\section*{Exchange-correlation friction: a wrong local kernel and its repair}

An impurity moving with small velocity $v\hat{\mathbf v}$ through an electron gas at zero temperature feels a drag $Qv$. In TDDFT, with time dependence $e^{-i\omega t}$, $Q=Q_1+Q_2$, where $Q_1$ comes from scattering by the static Kohn--Sham potential and
\begin{equation}\label{eq:Q2}
Q_2=-\iint \hat{\mathbf v}\!\cdot\!\nabla n_0(\mathbf r)\;\hat{\mathbf v}\!\cdot\!\nabla' n_0(\mathbf r')\,
\left.\frac{\partial\,\mathrm{Im}f_{xc}(\mathbf r,\mathbf r',\omega)}{\partial\omega}\right|_{\omega=0}d^3r\,d^3r' .
\end{equation}
Here $n_0$ is the ground-state density. An adiabatic kernel is frequency independent and gives $Q_2=0$.

We model impurities in an aluminium line as independent planar sheets, with assumed spacing $L$, in jellium of assumed density $\bar n$. Motion is along the normal $z$, and $Q$ is taken per unit area. In the frame of the sheets, the force balance $\bar neEL=Qv$ at current density $\bar nev$ gives the residual resistivity
\begin{equation}\label{eq:rho}
\rho=\frac{Q}{\bar n^2e^2L}.
\end{equation}
For electron velocity $u$ we assume the local stress of current-DFT, $\sigma=\mu\,\partial_zu$, where $\mu=4\eta/3+\zeta$ combines the exchange-correlation shear and bulk viscosities. We also assume
\begin{equation}
n_0=\bar n\left(1+Ae^{-|z|/a}\right),\qquad \mu=\gamma\hbar n_0 ,
\end{equation}
with $A,\gamma>0$ and $a\ll L$.

\paragraph{The wrong attempt.}
At low frequency the long-wavelength kernel of a uniform gas of density $n$ has $\mathrm{Im}f_{xc}=-\omega\mu/n^2$. Apply it point by point:
\begin{equation}\label{eq:local}
\mathrm{Im}f_{xc}(z,z',\omega)=-\frac{\omega\mu}{n_0^2}\,\delta(z-z')\qquad\text{(wrong)}.
\end{equation}
Equation~\eqref{eq:Q2} then yields
\begin{equation}\label{eq:wrong}
Q_2^{\rm loc}=\int\mu\left(\frac{\partial_zn_0}{n_0}\right)^2dz
=\frac{2\gamma\hbar\bar n}{a}\left[A-\ln(1+A)\right]\qquad\text{(wrong)}.
\end{equation}

\paragraph{The symptom.}
Remove the host: let $\bar n\to0$ at fixed $\Delta=\bar nA$. Then $Q_2^{\rm loc}\to2\gamma\hbar\Delta/a$. A sheet gliding through vacuum with its bound electrons would slow down, contrary to Galilean invariance.

\paragraph{The faulty line.}
It is Eq.~\eqref{eq:local}. To first order in $v$, $\partial_tn=-v\,\partial_zn_0$, so continuity reads
\begin{equation}
n_0\,\partial_zu+u\,\partial_zn_0=v\,\partial_zn_0 .
\end{equation}
Dropping $u\,\partial_zn_0$ turns the viscous power $\int\mu(\partial_zu)^2dz$ into $v^2Q_2^{\rm loc}$. The local kernel therefore counts rigid transport of an inhomogeneous density as compression.

\paragraph{The mended derivation.}
For a perturbation $\delta n$ with no current at $z\to-\infty$, continuity gives $u=(i\omega/n_0)\int_{-\infty}^z\delta n\,dz'$. The viscous potential obeys $-\partial_z\delta V=(\partial_z\sigma)/n_0$, with $\delta V(\infty)=0$. Integrating by parts and reading off the coefficient of $\delta n$ gives
\begin{equation}
\mathrm{Im}f_{xc}(z,z',\omega)=-\omega\int\mu(x)\,g(x,z)\,g(x,z')\,dx,\qquad
g(x,z)=\partial_x\frac{\theta(x-z)}{n_0(x)},
\end{equation}
where $\theta$ is the unit step. For uniform $n_0$ this reduces to Eq.~\eqref{eq:local}. Otherwise it has a part that, for $z<z'$, is independent of $z$ and so does not decay with separation: the kernel is ultranonlocal.

Since $\int g(x,z)\,\partial_zn_0\,dz=\partial_x(1-\bar n/n_0)$, Eq.~\eqref{eq:Q2} becomes the viscous dissipation of the flow $u=v(1-\bar n/n_0)$:
\begin{equation}\label{eq:right}
Q_2=\frac{1}{v^2}\int\mu(\partial_zu)^2dz
=\int\mu\left(\frac{\bar n}{n_0}\right)^2\left(\frac{\partial_zn_0}{n_0}\right)^2dz
=\frac{\gamma\hbar\bar n}{a}\,\frac{A^2}{(1+A)^2}.
\end{equation}
This vanishes as $\bar n\to0$ at fixed $\Delta$, as required.

\paragraph{The size of the error.}
Equations~\eqref{eq:wrong} and \eqref{eq:right} give
\begin{equation}
\frac{Q_2^{\rm loc}}{Q_2}=\frac{2(1+A)^2}{A^2}\left[A-\ln(1+A)\right].
\end{equation}
The ratio exceeds one because $n_0>\bar n$. It tends to one as $A\to0$, so a weak-impurity check misses the fault.

Assume $\bar n=200\ \mathrm{nm^{-3}}$, $A=2$, $a=0.1$~nm, $\gamma=0.1$ and $L=10$~nm. By Eq.~\eqref{eq:rho}, the model's dynamical contribution to the resistivity is $0.913\ \mathrm{n\Omega\,m}$, whereas the local kernel gives $3.70\ \mathrm{n\Omega\,m}$, too large by a factor of $4.06$. Since $Q_1$ is the same in both calculations, the model's residual resistivity is overestimated by $2.79\ \mathrm{n\Omega\,m}$.

The dynamical contribution to the resistivity, $Q_2/(\bar n^2e^2L)$, is plotted against the impurity strength $A$ for both kernels, at fixed $\bar n=200\ \mathrm{nm^{-3}}$, $a=0.1$~nm, $\gamma=0.1$ and $L=10$~nm. For a weak impurity the curves merge, both growing as $A^2$. For a strong one the mended result saturates at $\gamma\hbar/(\bar ne^2aL)=2.05\ \mathrm{n\Omega\,m}$, whereas the local result grows without bound, eventually in proportion to $A$.

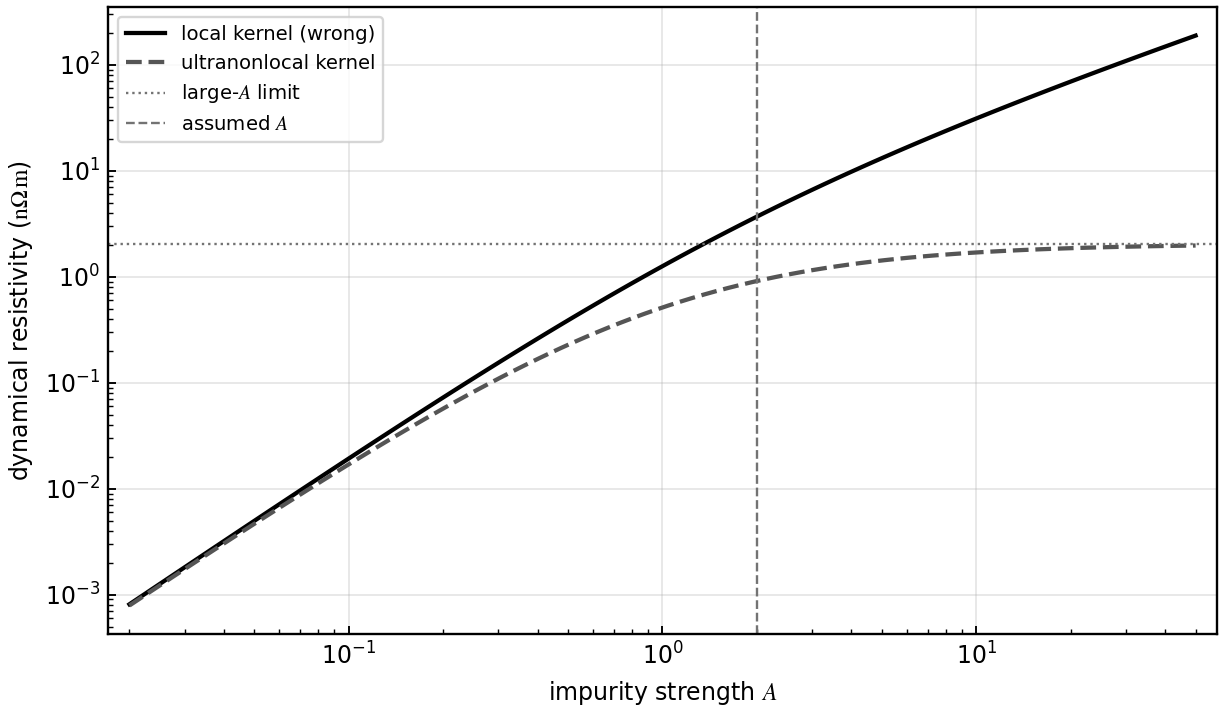

